\section*{Premises and claim}

I want the steady growth per cycle $G$ of a model HfO$_2$ film on hydrogen-terminated silicon, where nucleation is delayed. I take the mean growth in the early cycles to lie below $G$, and equal to $G$ after cycle $L$. For cycle numbers $N\ge L$ the mean thickness is then a straight line,
\begin{equation}
\mu(N)=h_0+GN. \label{line}
\end{equation}
The intercept $h_0$ is the line continued back to $N=0$, so it may be negative although no thickness is.

I have $m\ge 2$ films at $N_i=N_1+(i-1)d$ cycles, with $i=1,\dots,m$, $d>0$ and $N_1\ge L$. Their measured thicknesses are
\begin{equation}
h_i=h_0+GN_i+e_i, \label{data}
\end{equation}
where the errors $e_i$ are independent, with mean zero and standard deviation $\sigma$. The cycle counts carry no error. By bias I mean the expectation of an estimate minus $G$, and by standard error its standard deviation.

The claim has two parts. The ratio $h/N$ from one film has bias $h_0/N$. The slope $b$ of the least-squares line through the $m$ films has no bias, and its standard error is
\begin{equation}
s_b=\frac{\sigma}{d}\sqrt{\frac{12}{m(m^2-1)}}. \label{claim}
\end{equation}

\section*{First derivation: normal equations}

\textbf{Ratio.} For one film with $N\ge L$ I divide $h=h_0+GN+e$ by $N$ and take the expectation:
\begin{equation}
\left\langle \frac{h}{N}\right\rangle-G=\frac{h_0}{N}. \label{ratio}
\end{equation}
The standard error of the ratio is $\sigma/N$.

\textbf{Slope.} I minimise $Q(a,b)=\sum_i(h_i-a-bN_i)^2$. Setting the derivatives with respect to $a$ and $b$ to zero gives
\begin{equation}
\sum_i(h_i-a-bN_i)=0,\qquad \sum_i N_i(h_i-a-bN_i)=0.
\end{equation}
With bars for averages over the films, the first condition gives $a=\bar h-b\bar N$. I subtract $\bar N$ times the first condition from the second and insert this $a$. Because $\sum_i(N_i-\bar N)=0$, the term in $\bar h$ drops out, and
\begin{equation}
b=\frac{1}{S}\sum_i(N_i-\bar N)h_i,\qquad S=\sum_i(N_i-\bar N)^2. \label{slope}
\end{equation}
Since $S>0$, the quadratic $Q$ has this point as its unique minimum.

Now I insert \eqref{data}. The intercept is multiplied by $\sum_i(N_i-\bar N)=0$, and $G$ by $\sum_i(N_i-\bar N)N_i=S$. Hence
\begin{equation}
b=G+\frac{1}{S}\sum_i(N_i-\bar N)e_i .
\end{equation}
The errors have mean zero, so $\langle b\rangle=G$ for any $h_0$. They are independent, so their variances add:
\begin{equation}
s_b^2=\frac{\sigma^2}{S^2}\sum_i(N_i-\bar N)^2=\frac{\sigma^2}{S}. \label{var}
\end{equation}
Equal spacing gives $N_i-\bar N=d\,[i-(m+1)/2]$, and therefore
\begin{equation}
\frac{S}{d^2}=\frac{m(m+1)(2m+1)}{6}-\frac{m(m+1)^2}{4}=\frac{m(m^2-1)}{12}. \label{S}
\end{equation}
Equations \eqref{var} and \eqref{S} give \eqref{claim}.

\section*{Second derivation: cycle sums and thickness increments}

\textbf{Ratio.} I now count cycle by cycle. Let $g_n$ be the mean growth in cycle $n$, with $g_n=G$ for $n>L$, and let the thickness be zero before the first cycle. For $N\ge L$ the expected ratio is the average of the $g_n$:
\begin{equation}
\left\langle\frac{h}{N}\right\rangle=\frac1N\sum_{n=1}^{N}g_n
=G-\frac1N\sum_{n=1}^{L}(G-g_n). \label{cycles}
\end{equation}
The last sum is the thickness lost to slow nucleation. Comparison with \eqref{line} identifies it as $-h_0$, so the bias is again $h_0/N$. For delayed nucleation the sum is positive, $h_0$ is negative, and the ratio underestimates $G$.

\textbf{Slope.} I form the $m-1$ increments $D_k=h_{k+1}-h_k$, written $D=Bh$ with a difference matrix $B$. The matrix $K=BB^{T}$ has 2 on its diagonal, $-1$ beside it and 0 elsewhere. If $B^{T}x=0$, the components of $x$ vanish one after another from the first, so $K$ is invertible.

First I express the line fit in increments. At fixed $b$ let $y_i=h_i-bN_i$. Minimising $\sum_i(y_i-a)^2$ over $a$ leaves the squared length of the part of $y$ orthogonal to the constant vector. The matrix $P=B^{T}K^{-1}B$ projects onto that part: it is symmetric, it gives zero on constant vectors, and $PB^{T}=B^{T}$ makes it the identity on the $(m-1)$-dimensional row space of $B$. With $u$ the vector of $m-1$ ones, $By=D-b\,d\,u$, so
\begin{equation}
\min_a\sum_i(y_i-a)^2=(D-b\,d\,u)^{T}K^{-1}(D-b\,d\,u).
\end{equation}
The intercept is gone. Minimising over $b$ gives
\begin{equation}
b=\frac{w^{T}D}{d\,W},\qquad Kw=u,\qquad W=\sum_{k=1}^{m-1}w_k. \label{inc}
\end{equation}

Next I solve for the weights. Written out, $Kw=u$ is
\begin{equation}
2w_k-w_{k-1}-w_{k+1}=1,\qquad w_0=w_m=0,
\end{equation}
with the parabola $w_k=k(m-k)/2$ as its solution. Its sum is
\begin{equation}
W=\frac{m^2(m-1)}{4}-\frac{(m-1)m(2m-1)}{12}=\frac{m(m^2-1)}{12}. \label{W}
\end{equation}

The mean of every increment is $Gd$, so \eqref{inc} gives $\langle b\rangle=G$. Each increment has variance $2\sigma^2$. Neighbouring increments share one reading with opposite signs and have covariance $-\sigma^2$. The covariance matrix of $D$ is therefore $\sigma^2K$, and
\begin{equation}
s_b^2=\frac{\sigma^2\,w^{T}Kw}{d^2W^2}=\frac{\sigma^2\,w^{T}u}{d^2W^2}=\frac{\sigma^2}{d^2W}.
\end{equation}
With \eqref{W} this is \eqref{claim}.

\section*{A model series in numbers}

I assume $G=1.0$~\AA\ per cycle, $\sigma=0.5$~\AA, and a linear nucleation ramp $g_n=Gn/L$ for $n\le L$ with an assumed length $L=30$. These are parameters of the model, and the results below belong to it. The sum in \eqref{cycles} gives
\begin{equation}
h_0=-G\sum_{n=1}^{L}\left(1-\frac nL\right)=-\frac{G(L-1)}{2},
\end{equation}
which is $-14.5$~\AA. I take $m=6$ films from 40 to 140 cycles in steps of $d=20$.

\begin{center}
\begin{tabular}{lcc}
Estimate & Bias (\AA/cycle) & Standard error (\AA/cycle)\\
\hline
$h/N$ of the last film & $-0.104$ & $0.00357$\\
Slope of the line & 0 & $0.00598$
\end{tabular}
\end{center}

The ratio has the smaller standard error but the larger total error. To compare them I add squared bias and variance. The slope has the smaller mean square error when $\sigma^2/S<(h_0^2+\sigma^2)/N^2$, that is, when
\begin{equation}
h_0^2>\sigma^2\left(\frac{N^2}{S}-1\right).
\end{equation}
For the last film of this series the condition reads $|h_0|>0.671$~\AA, and the model meets it.

The plot below shows the mean thickness of the model film for $G=1.0$ Å per cycle and $L=30$, with the line \eqref{line} continued back to $N=0$. The six films lie on this line, whose slope is $G$. The ratio $h/N$ of the last film is the slope of the straight line from the origin to that film, which is less steep because $h_0$ is negative.

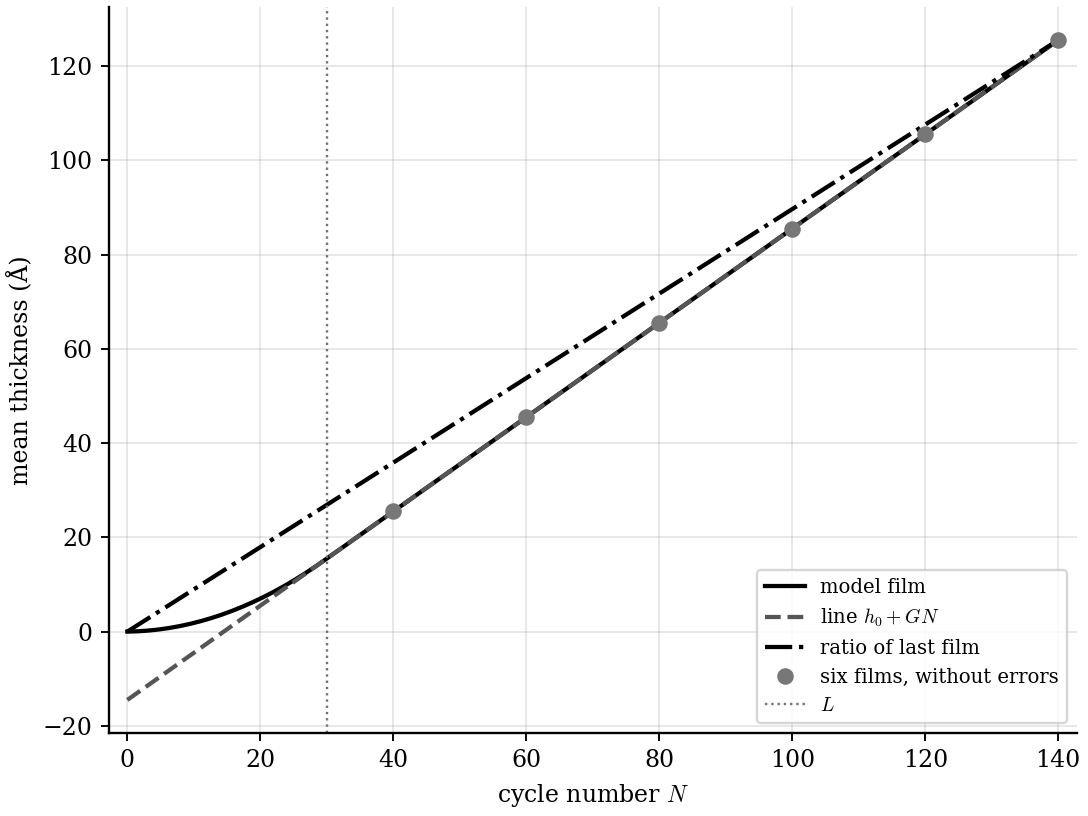

\section*{What each route assumes}

\textbf{Both routes.} The mean thickness must lie on one line at all films used, the cycle counts must be exact, and the errors must have mean zero. These premises give the unbiased slope. The standard error also needs equal variances and uncorrelated errors. Neither route uses a Gaussian distribution.

\textbf{First route.} It takes the line \eqref{line} as given and does not ask how $h_0$ arises. A constant offset $c$ in all readings turns $h_0$ into $h_0+c$: the ratio bias becomes $(h_0+c)/N$ and the slope is unchanged. Equal spacing enters at \eqref{S}. For other spacings, $s_b=\sigma/\sqrt S$ holds with $S$ summed directly.

\textbf{Second route.} For the ratio it assumes zero starting thickness and steady growth after cycle $L$, and in return it explains the sign of $h_0$. For the slope it assumes equal steps from the start, since all increments then have the same mean. A constant offset cancels in each increment.

\textbf{A film taken too early.} Suppose the first of $m$ films has $N_1<L$ and the others lie on the line. Its mean thickness exceeds the continued line by
\begin{equation}
\delta=\sum_{n=N_1+1}^{L}(G-g_n)=\frac{G(L-N_1)(L-N_1-1)}{2L},
\end{equation}
where the last form is for the ramp. By \eqref{slope} the slope acquires the bias
\begin{equation}
\frac{(N_1-\bar N)\,\delta}{S}=-\frac{6\,\delta}{d\,m(m+1)}.
\end{equation}
If I add a seventh film at 20 cycles to the model series, $\delta=1.50$~\AA. The standard error falls to $0.00472$~\AA\ per cycle, but the slope now has a bias of $-0.00804$~\AA\ per cycle. The root-mean-square error rises from $0.00598$ to $0.00932$~\AA\ per cycle, so in this model I leave the early film out of the fit.